# Choosing a velocity formula for a carrier simulation

## The need

A program follows one carrier through a polar semiconductor with properties close to those of InP. It must convert wave number $k$ into velocity millions of times. The parabolic formula $v=\hbar k/m$, with $m$ the effective mass at the band bottom, is quick. The Kane band, a model in which the energy curve straightens as $k$ grows, serves as the reference.

Choose a wave number up to which the program may use the quick formula. Neither velocity nor energy may be more than 10 % above the Kane value at the same $k$. The range must include every state below the phonon energy $\hbar\omega=43.5$ meV, where the carrier cannot yet emit an optical phonon.

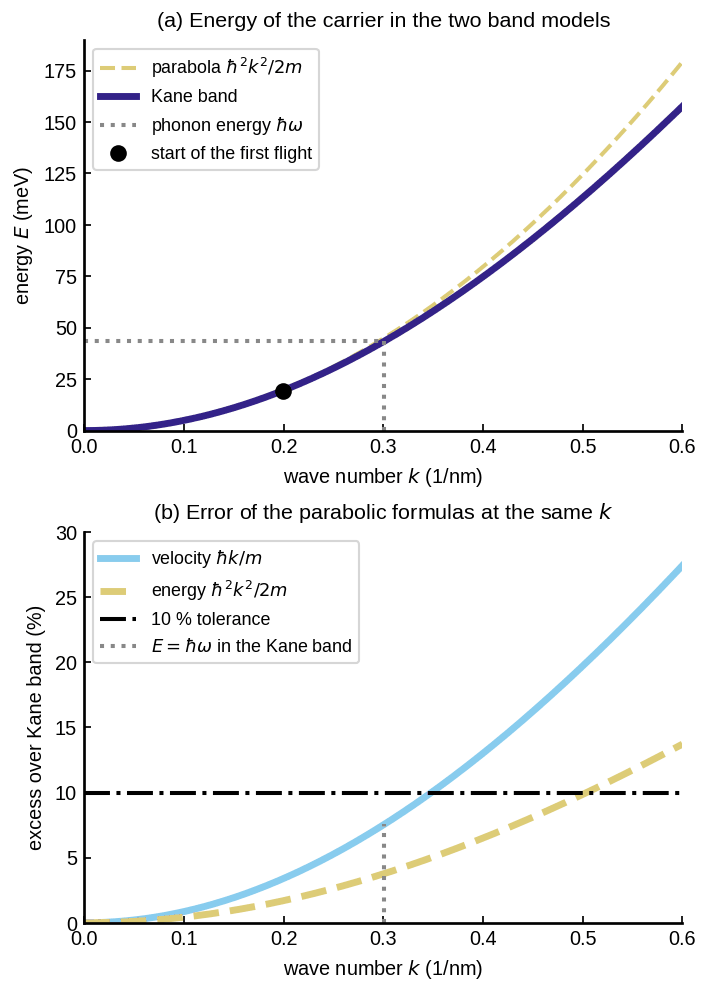

## The choice

In panel (b), follow the black tolerance line from the left. The light blue velocity curve meets it first, near $k=0.35$ nm⁻¹, and this sets the upper limit. The grey dotted line marks the phonon energy at $0.301$ nm⁻¹, and the range must reach at least this far.

**Use the parabola up to $k=0.31$ nm⁻¹ and the Kane formula above it.** The margin below the upper limit is about $0.04$ nm⁻¹. The height of the blue curve at $k=0.31$ nm⁻¹ is the largest velocity error you accept, about 8 %.

How far above the phonon energy does the upper limit lie? In the Kane band, the parabola's excess is $\alpha E$ for energy but $2\alpha E$ for velocity, with $\alpha=0.87$ eV⁻¹, because velocity follows the slope of the band. The limit is therefore

$$E=\frac{0.10}{2\times0.87\ \text{eV}^{-1}}\approx 0.057\ \text{eV}=57\ \text{meV},$$

about 14 meV above the phonon energy. Check it on the dark blue curve in panel (a) at $k=0.35$ nm⁻¹.

A program that needs only energies can keep the parabola for longer: find where the yellow curve in panel (b) reaches the tolerance line. At that same $k$, the velocity is already 20 % too high.

The run behind this needed 2.5 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
